# Choosing the transfer for a polaron Hall model

A small polaron is a charge carrier that hops between sites, trapped at each by the lattice distortion it creates. On a triangular lattice, its Hall mobility $\mu_H$ can far exceed its drift mobility $\mu_d$. A carrier density read from the Hall effect as if the two were equal is then too small by the factor $\mu_H/\mu_d$.

Suppose you want parameters for a leading-order calculation at 300 K, with a calculated factor below 50. To leading order in the transfer amplitude $t$, for slow vibrations,

$$\frac{\mu_H}{\mu_d}=\frac{2kT}{3\sqrt3\,t}\,e^{2E_a/3kT},$$

where $E_a$ is the hopping barrier and $kT$ the thermal energy. A larger $t$ lowers this ratio, but it also weakens the expansion behind the formula. The dashed and dotted curves mark two limits on that expansion, so the lower of them is the ceiling for $t$.

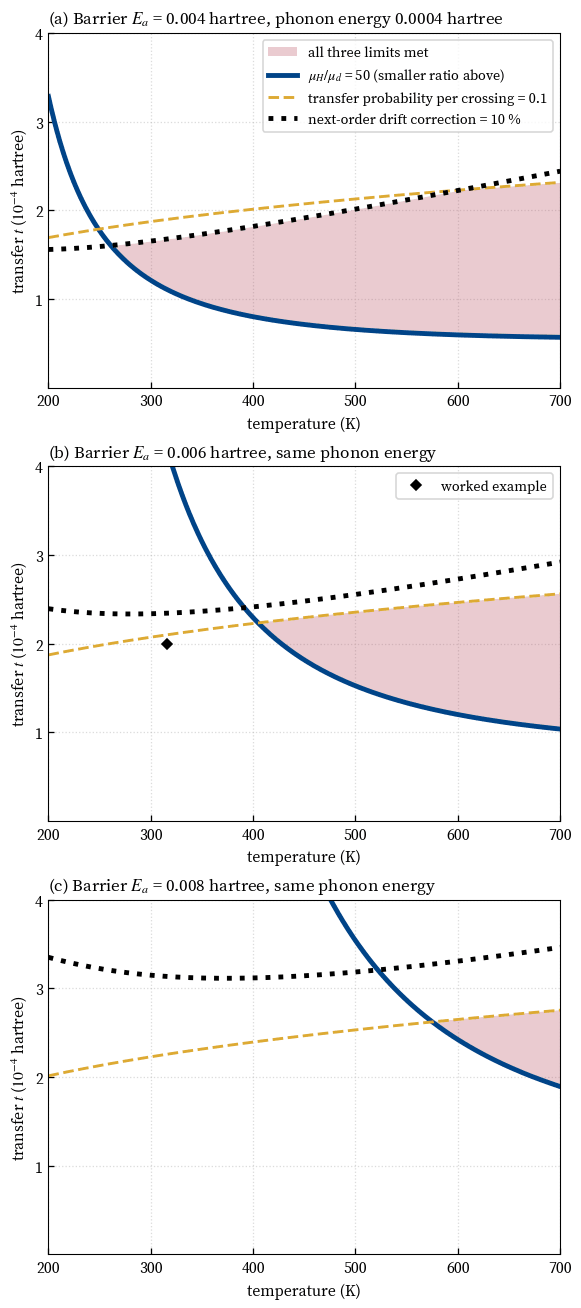

**Choose the barrier.** Go up the 300 K line in each panel. Only one panel has shading there, and it fixes $E_a$.

**Choose the transfer.** On that line the blue curve lies near $t=1.2\times10^{-4}$ hartree. Take $t=1.4\times10^{-4}$ hartree, which is inside the shading. At fixed temperature the ratio varies as $1/t$, so

$$\frac{\mu_H}{\mu_d}\approx50\times\frac{1.2}{1.4}\approx43.$$

This meets the target, which was set for the leading-order ratio. To promise a real carrier's ratio below 50, you would also need the next correction to the Hall mobility. The figure does not include it, and it could be large enough to use up the margin between 43 and 50.

**If the barrier is fixed, choose the temperature.** The diamond in panel (b) lies below the blue curve, so its leading-order ratio is above 50. Raising $t$ from there meets the dashed ceiling long before the blue curve. Heating works: move right from the diamond at constant $t$. Where you enter the shading, the calculated ratio has fallen to 50; choose a temperature just above that.